EUV absorption of a zirconium oxo methacrylate film

Problem

A model resist film consists of clusters with the formula Zr₆O₄(OH)₄(C₄H₅O₂)₁₂ and contains nothing else. It is exposed at normal incidence with light of vacuum wavelength λ = 13.5 nm. The film thickness is d = 25 nm and the incident dose is D = 30 mJ/cm². The mass density is assumed to be ρ = 1.8 g/cm³.

Each element i enters through its number of atoms per cluster n_i, its atomic mass m_i and its forward scattering factor f_i = f1_i − i f2_i. The scattering factors are assumed, round parameters of the model, so the results below belong to the model film.

Zr: n = 6, m = 91.224 amu, assumed f1 = 12, assumed f2 = 1.1
O: n = 32, m = 15.999 amu, assumed f1 = 4, assumed f2 = 2.4
C: n = 48, m = 12.011 amu, assumed f1 = 4, assumed f2 = 0.75
H: n = 64, m = 1.008 amu, assumed f1 = 1, assumed f2 = 0.01

The atoms respond independently and isotropically, and each feels the macroscopic field, taken as uniform across the atom. All energy that the field delivers to an atom counts as absorbed. Reflection at both film surfaces is set to zero.

(a) Derive the absorption coefficient α for a film whose refractive index has real part 1, and evaluate it.
(b) Find the share of the absorbed photons that zirconium takes.
(c) Find the f2 that the metal would need to take half of the absorbed photons, with the cluster number density and all other atoms unchanged.
(d) Find the mean number of photons absorbed per cluster at the given dose.
(e) Drop the condition that the real part of the index is 1, and find the change in α.

Solution

Step 1. Work done on one atom

Fields vary in time as exp(−iωt), with ω = 2πc/λ. For a free electron in the field E₀ cos ωt, Newton's law gives the displacement x = q_e E₀ cos ωt/(m_e ω²), where q_e is the elementary charge. The dipole moment is −q_e x, so the polarizability of the free electron is −q_e²/(m_e ω²). The scattering factor expresses the polarizability a_i of an atom as a multiple of this value:

a_i = −[q_e²/(m_e ω²)] (f1_i − i f2_i).

Its imaginary part is

Im a_i = q_e² f2_i/(m_e ω²),

which is positive for an absorbing atom in this sign convention.

The real dipole moment is

p(t) = E₀ [Re a_i cos ωt + Im a_i sin ωt].

The field does work on it at the rate E(t) dp/dt. Over one period the product of sine and cosine averages to zero and cos² ωt averages to 1/2. The mean absorbed power is therefore

P_i = ½ ω E₀² Im a_i = q_e² f2_i E₀²/(2 m_e ω).

Step 2. Cross section of one atom

With the real part of the index equal to 1, the intensity of the wave is J = ½ ε₀ c E₀². The absorption cross section is the ratio

σ_i = P_i/J = q_e² f2_i/(ε₀ m_e c ω).

The classical electron radius is r_e = q_e²/(4π ε₀ m_e c²), so q_e²/(ε₀ m_e c) = 4π r_e c. With c/ω = λ/(2π) this becomes

σ_i = 2 r_e λ f2_i.

Both r_e and λ are lengths and f2 is a pure number, so σ_i is an area.

Step 3. From the atom to the film

Let M be the molar mass of the cluster formula. The number of clusters per volume is N = ρ N_A/M, and element i has n_i N atoms per volume. A layer of thickness dz removes the intensity

−dJ = J N Σ n_i σ_i dz.

The solution is J(z) = J(0) exp(−αz), with

α = 2 r_e λ (ρ N_A/M) Σ n_i f2_i.

Doubling every n_i also doubles M and leaves α unchanged. The choice of formula unit is therefore free, provided that M and the n_i refer to the same unit.

Step 4. Value of the absorption coefficient, part (a)

The atom counts follow from the formula. Oxygen has 4 atoms in oxo groups, 4 in hydroxo groups and 2 in each of the 12 methacrylates. Carbon has 4 in each methacrylate. Hydrogen has 4 in hydroxo groups and 5 in each methacrylate. These sums are the n_i listed above.

The molar mass is

M = N_A Σ n_i m_i = 1700.4 g/mol.

The cluster density is

N = ρ N_A/M = 6.375 × 10²⁰ cm⁻³ = 0.6375 nm⁻³.

The weighted sum of the absorptive scattering factors has the terms

Zr: n f2 = 6.60
O: n f2 = 76.8
C: n f2 = 36.0
H: n f2 = 0.640
Sum: Σ n_i f2_i = 120.04

With r_e = 2.818 × 10⁻¹³ cm, the common factor is

2 r_e λ = 7.608 × 10⁻¹⁹ cm².

The cross section of a whole cluster is this area times the sum:

σ_cluster = 9.133 × 10⁻¹⁷ cm² = 0.009133 nm².

Multiplication by N gives

α = N σ_cluster = 5.82 × 10⁴ cm⁻¹.

The intensity falls by a factor e over the length 1/α = 172 nm.

Step 5. Share of the metal, part (b)

All atoms at a given depth feel the same E₀². By Step 1, the power absorbed by element i in a thin layer is proportional to n_i f2_i. Every absorbed photon carries the same energy hc/λ, so the ratio of powers is also the ratio of photon numbers. The share of element i is

s_i = n_i f2_i/Σ_j n_j f2_j.

It does not depend on depth, and it therefore holds for the whole film as well. The values are

Zr: 5.50 %
O: 64.0 %
C: 30.0 %
H: 0.53 %

Zirconium makes up 32.2 % of the film's mass but takes a smaller share of its absorbed photons. Oxygen takes more than half of them.

The same shares give the sensitivity of α to the assumed f2_i. At fixed ρ and M, α is linear in each f2_i. Raising f2 of zirconium by one tenth thus raises α by one tenth of s_Zr, which is 0.550 %. The same relative change for oxygen raises α by 6.40 %.

Step 6. Metal with half of the absorption, part (c)

Let B = Σ n_i f2_i over oxygen, carbon and hydrogen alone. Here B = 113.44. A metal with scattering factor f2_M takes half of the photons if

n_M f2_M/(n_M f2_M + B) = 1/2.

This requires n_M f2_M = B, and hence

f2_M = B/n_M = 18.9.

That is 17.2 times the value assumed for zirconium. At the same cluster number density N, the absorption coefficient would then be

α = 2 r_e λ N · 2B = 1.10 × 10⁵ cm⁻¹.

The cluster number density is the quantity held fixed here. A heavier metal in the same number of clusters per volume changes both ρ and M, while their ratio ρ/M stays the same.

Step 6 is illustrated by the share of the absorbed photons that the metal takes and the share left to oxygen, carbon and hydrogen together, plotted against f2_M with all n_i and the f2 of the other elements held fixed. At the value 1.1 assumed for zirconium the metal takes only 5.50 %, and the two curves cross at f2_M = 18.9. The metal's curve flattens as f2_M grows, so each further increase of f2_M adds less to its share.

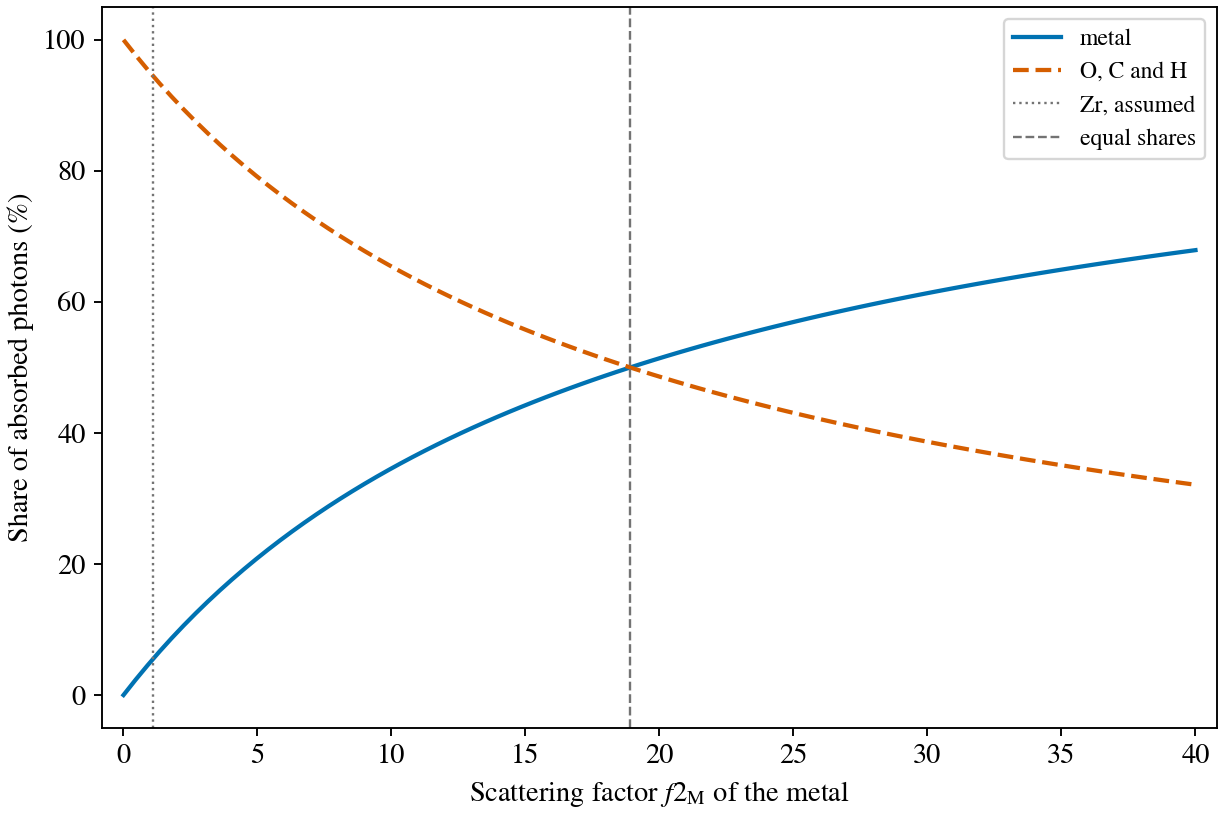

Step 7. Photons absorbed per cluster, part (d)

The photon energy is

hc/λ = 91.8 eV.

The dose D therefore corresponds to an incident photon number per area of

D λ/(hc) = 20.4 nm⁻².

The exponent is αd = 0.146, a pure number. The absorbed fraction follows by integrating the absorption over depth:

A = ∫₀ᵈ α exp(−αz) dz = 1 − exp(−αd) = 0.135.

The film absorbs 2.76 photons per nm² of its area. The same area holds N d = 15.9 clusters per nm². The mean number of absorbed photons per cluster is the ratio

ν = D λ A/(hc N d) = 0.173.

Of these, s_Zr ν = 0.00953 photons per cluster are absorbed by zirconium atoms.

The value ν is an average over depth. At the top surface, the absorbed number per cluster is the incident photon number per area times the cluster cross section:

ν(0) = σ_cluster D λ/(hc) = 0.186.

At the bottom it is smaller by the factor exp(−αd) = 0.865, which gives ν(d) = 0.161.

Step 8. Effect of the refractive index, part (e)

Write the complex refractive index as ñ. Since each atom feels the macroscopic field, the polarizabilities add up to

ñ² = 1 + (N/ε₀) Σ n_i a_i.

The definitions of a_i and r_e turn this into

ñ² = 1 − (r_e λ²/π) N Σ n_i (f1_i − i f2_i).

A plane wave in the film has a magnetic field proportional to ñE, and its intensity becomes J = ½ ε₀ c Re ñ E₀². The power absorbed per volume keeps its form from Step 1. The absorption coefficient is the ratio of this power density to J, so

α′ = α/Re ñ.

The wave equation gives the same result. The field amplitude falls as exp(−2π Im ñ z/λ), hence α′ = 4π Im ñ/λ. The imaginary part of ñ² is 2 Re ñ Im ñ = (r_e λ²/π) N Σ n_i f2_i. Elimination of Im ñ returns α/Re ñ.

With the assumed f1 values, Σ n_i f1_i = 456, and the root with positive real part is

Re ñ = 0.9760, Im ñ = 0.00641.

The corrected coefficient is

α′ = 5.97 × 10⁴ cm⁻¹,

which exceeds α by 2.5 %. The shares s_i are unchanged, because Re ñ divides the contribution of every element by the same number.